# Regrowth on the trailing edge: limits and scaling of the reset ramp

## Premises and balance

I treat a model phase-change cell of the doped-SbTe kind, programmed to intermediate levels by the fall time of the pulse. A level means a thickness $u$ of retained glass.

One planar crystal front faces the melt. Its temperature falls at the constant rate $q=-dT/dt>0$, and $u_0$ is the melt thickness when the front passes the melting temperature $T_m$. I hold $u_0$ the same for all ramps. Nothing nucleates in the melt, and growth stops at the glass temperature $T_g$. With growth speed $v(T)>0$ in between,

$$\frac{du}{dt}=-v(T)\quad\Rightarrow\quad \frac{du}{dT}=\frac{v(T)}{q}.$$

Integrating down to $T_g$, and stopping if the melt runs out, I get

$$u=\max\!\left(0,\;u_0-\frac{G}{q}\right),\qquad G=\int_{T_g}^{T_m}v\,dT,\qquad q_c=\frac{G}{u_0}.$$

Reset fails for $q\le q_c$. Above that, the retained fraction is $f=u/u_0=1-q_c/q$.

## A speed law and its groups

To find how $q_c$ scales I need a speed law. I take activated attachment with barrier $E$, and a driving energy $H(1-T/T_m)$ per attached unit with constant $H$. Let $v_*$ be the forward attachment speed at $T_m$, before the reverse flux is subtracted. With $x=T_m/T-1$,

$$v=v_*\,e^{-\varepsilon x}\left(1-e^{-\eta x}\right),\qquad \varepsilon=\frac{E}{k_BT_m},\quad \eta=\frac{H}{k_BT_m}.$$

The problem holds eight quantities: $u,u_0,q,v_*,T_m,T_g,E/k_B,H/k_B$. They carry three independent dimensions (length, time, temperature), so five groups remain:

$$f,\quad \Pi=\frac{q\,u_0}{v_*T_m},\quad \varepsilon,\quad \eta,\quad X=\frac{T_m}{T_g}-1.$$

Since $dT=-T_m\,dx/(1+x)^2$, the balance becomes

$$f=\max\!\left(0,1-\frac{J}{\Pi}\right),\qquad J=\int_0^X\frac{e^{-\varepsilon x}(1-e^{-\eta x})}{(1+x)^2}\,dx,\qquad q_c=\frac{v_*T_m}{u_0}J.$$

The integral closes. With $E_2(z)=\int_1^\infty e^{-zt}t^{-2}dt$ and $y=1+x$,

$$J=A(\varepsilon)-A(\varepsilon+\eta),\qquad A(a)=e^{a}\left[E_2(a)-\frac{E_2\big(a(1+X)\big)}{1+X}\right].$$

At fixed $\varepsilon,\eta,X,T_m$, then, $q_c\propto v_*/u_0$. If I hold the prefactor $v_0=v_*e^{\varepsilon}$ instead of $v_*$, an extra factor $e^{-\varepsilon}$ enters $q_c$.

## Ramp rate, melt thickness and speed scale

These three enter through $\Pi$, so one discussion serves for all of them.

**Fast ramp, thick melt or slow front, $\Pi\gg J$.** Here $f\to1$, and the whole correction is $-J/\Pi$. In lengths, the front consumes $\ell=G/q$, whatever the value of $u_0>\ell$.

**Just above threshold.** With $\delta=q/q_c-1$,

$$f=\frac{\delta}{1+\delta}=\delta-\delta^2+\dots$$

The leading laws $f=\delta$ and $f=1$ meet at $\delta=1$, hence at $q=2q_c$. The half-thickness level sits at this crossover.

**Slow ramp, thin melt or fast front, $\Pi\ll J$.** The melt disappears before $T_g$ is reached, at a value $x_1$ for which the integral from 0 to $x_1$ equals $\Pi$. For small $x$ the integrand is

$$\eta x-\left(\tfrac12\eta^2+\varepsilon\eta+2\eta\right)x^2+\dots$$

and its integral is

$$\tfrac12\eta x_1^2(1-c\,x_1)+\dots=\Pi,\qquad c=\frac{\eta+2\varepsilon+4}{3}.$$

Solving by iteration,

$$x_1=x_0\left(1+\tfrac12c\,x_0+\dots\right),\qquad x_0=\sqrt{2\Pi/\eta}.$$

The undercooling at which crystallisation completes is $T_mx_1/(1+x_1)$. To leading order it grows as $\sqrt q$.

## Growth window $X$

For a narrow window I reuse the same expansion:

$$J=\tfrac12\eta X^2\left(1-cX+\dots\right),\qquad X\to0.$$

For a wide window $J$ tends to $J_\infty$, its value at $X=\infty$. The missing tail is dominated by its lower end, so

$$J=J_\infty-\frac{e^{-\varepsilon X}}{\varepsilon(1+X)^2}\,(1+\dots),\qquad X\to\infty.$$

The leading laws meet at $X_c=\sqrt{2J_\infty/\eta}$.

## Driving energy $\eta$

Let $B_n=\int_0^X x^ne^{-\varepsilon x}(1+x)^{-2}dx$. Expanding $1-e^{-\eta x}$ gives

$$J=\eta B_1-\tfrac12\eta^2B_2+\dots,\qquad \eta\to0.$$

For strong driving, the reverse flux matters in a layer $x\sim1/\eta$ below melting. The layer removes $\int e^{-\eta x}dx=1/\eta$ to leading order:

$$J=B_0-\frac1\eta+\dots,\qquad \eta\to\infty.$$

The leading laws meet at $\eta_c=B_0/B_1$. For large $\varepsilon$ at fixed $X$, $B_0=1/\varepsilon-2/\varepsilon^2+\dots$ and $B_1=1/\varepsilon^2-4/\varepsilon^3+\dots$, which gives $\eta_c=\varepsilon+2+O(1/\varepsilon)$.

## Barrier $\varepsilon$

Here I keep $v_*$ fixed. For a low barrier,

$$J=J_0-\varepsilon J_1+\dots,\qquad J_n=\int_0^X\frac{x^n(1-e^{-\eta x})}{(1+x)^2}dx.$$

For a high barrier at fixed $\eta$ and $X$, integrating the small-$x$ expansion against $e^{-\varepsilon x}$ gives

$$J=\frac{\eta}{\varepsilon^2}\left(1-\frac{\eta+4}{\varepsilon}+\dots\right).$$

The leading laws meet at $\varepsilon_c=\sqrt{\eta/J_0}$.

A compact estimate also covers $\eta$ comparable with $\varepsilon$. For large $a$, $A(a)=1/a-2/a^2+O(a^{-3})=1/(a+2)+O(a^{-3})$, so

$$J\simeq J_s=\frac{1}{\varepsilon+2}-\frac1{\varepsilon+\eta+2}=\frac{\eta}{(\varepsilon+2)(\varepsilon+\eta+2)}.$$

The first correction is contained in the shift by 2. Written out as a two-term series, the same information reads

$$J_2=\frac{\eta}{\varepsilon(\varepsilon+\eta)}\left[1-\frac2\varepsilon-\frac2{\varepsilon+\eta}\right].$$

## Numbers for the model cell

I assume $T_m=$ 820 K, $T_g=$ 420 K, $E=$ 0.3 eV, $H=$ 0.15 eV and $v_*=$ 20 m/s. The melt thickness is set to $u_0=$ 30 nm. All results below belong to this model, not to a measured alloy.

The groups are $\varepsilon=$ 4.25, $\eta=$ 2.12 and $X=$ 0.952. Setting $dv/dx=0$ gives the fastest growth at $x_p=\eta^{-1}\ln(1+\eta/\varepsilon)$. This is a temperature of 688 K, with a speed of 2.96 m/s.

The integral is $J=$ 0.0439. The shifted estimate gives $J_s=$ 0.0406, and the two-term series gives $J_2=$ 0.0169. At this $\varepsilon$ the shifted form is the closer of the two. Continuing the same speed law from $T_g$ down to zero temperature would raise $J$ by 1.83 percent.

The critical ramp follows:

$$q_c=\frac{v_*T_mJ}{u_0},$$

which is 2.40 × 10¹⁰ K/s. At this rate the front spends 16.7 ns between $T_m$ and $T_g$.

To see where the cell sits, I compare each group with its crossover. I also compute the local exponent $\partial\ln J/\partial\ln(\cdot)$, with the other two groups fixed.

| Group | Value | Crossover | Local exponent | Small-group limit | Large-group limit |
|---|---|---|---|---|---|
| $X$ | 0.952 | 0.205 | 0.0866 | 2 | 0 |
| $\eta$ | 2.12 | 5.94 | 0.737 | 1 | 0 |
| $\varepsilon$ | 4.25 | 3.03 | −1.23 | 0 | −2 |

The window is on its wide side, the driving energy on its weak side and the barrier on its high side. The window crossover corresponds to $T_g=$ 680 K at fixed $T_m$. The small exponent for $X$ means that a small relative change of $X$ moves $q_c$ by less than the same relative change of $\eta$ or $\varepsilon$.

The crossover in the barrier, from $J=J_0$ to $J=\eta/\varepsilon^2$, is plotted as $J$ against $\varepsilon$, with $\eta=$ 2.12 and $X=$ 0.952 held fixed. The two leading laws meet at $\varepsilon_c=$ 3.03; the model cell lies a little beyond, where the full integral is still well below both. The shifted estimate $J_s$ stays close to the full integral on both sides of the crossover.

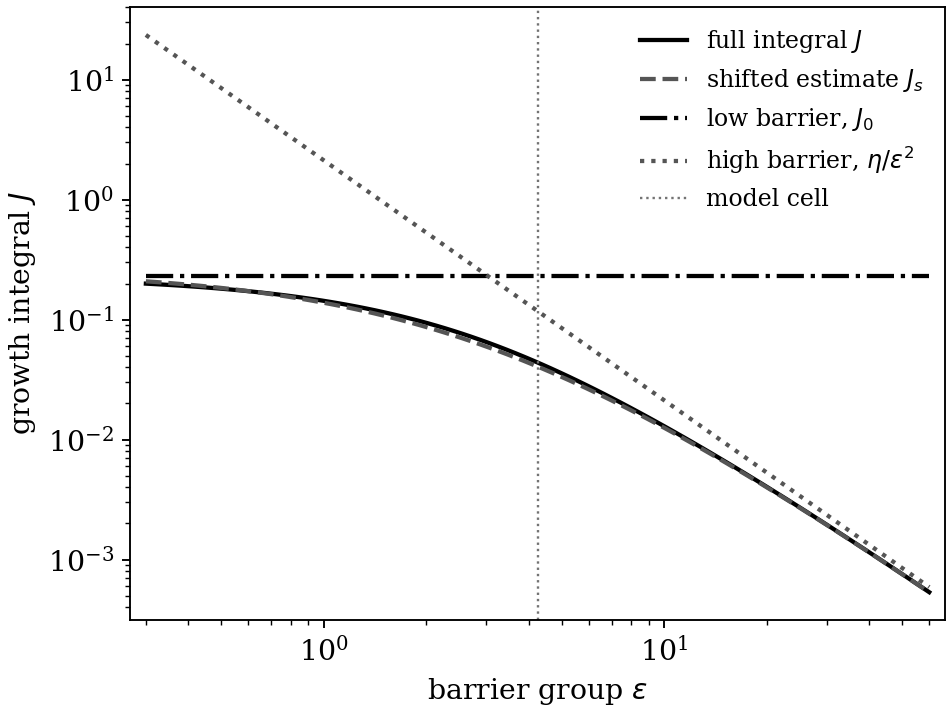

As a slow-ramp check I take $q/q_c=$ 0.01. The two-term formula places complete crystallisation at an undercooling of 17.1 K, well inside the growth window.

## Levels set by fall time

Let the temperature fall linearly from a peak $T_p=$ 950 K to a base $T_b=$ 300 K in the fall time $t_f=(T_p-T_b)/q$. Then

$$f=1-\frac{t_f}{t_c},\qquad t_c=\frac{T_p-T_b}{q_c},\qquad t_f<t_c.$$

The critical fall time is $t_c=$ 27.1 ns. Equal steps in fall time give equal steps in retained thickness:

| $f$ | $u$ (nm) | $q$ (K/s) | $t_f$ (ns) |
|---|---|---|---|
| 3/4 | 22.5 | 9.60 × 10¹⁰ | 6.77 |
| 1/2 | 15 | 4.80 × 10¹⁰ | 13.5 |
| 1/4 | 7.50 | 3.20 × 10¹⁰ | 20.3 |

A timing error $\delta t$ shifts every partial level by the same thickness, $\delta u=-u_0\,\delta t/t_c$. For $\delta t=$ 1 ns the shift has magnitude 1.11 nm. An error of $t_c/8$, or 3.39 ns, carries a level halfway to its neighbour.

The relative error behaves differently:

$$\frac{\delta u}{u}=-\frac{\delta t}{t_c-t_f}=-\frac{1}{f}\,\frac{\delta t}{t_c}.$$

It grows without bound as $t_f\to t_c$. A spread in melt thickness is amplified by the same factor. At fixed $q$, $u=u_0-\ell$ gives $\delta u=\delta u_0$, and therefore

$$\frac{\delta u}{u}=\frac1f\,\frac{\delta u_0}{u_0}.$$

At $f=1/4$ a relative spread in $u_0$ appears four times larger in $u$. The thin-glass levels thus inherit the largest relative spread, although their absolute spread equals that of the thick-glass levels.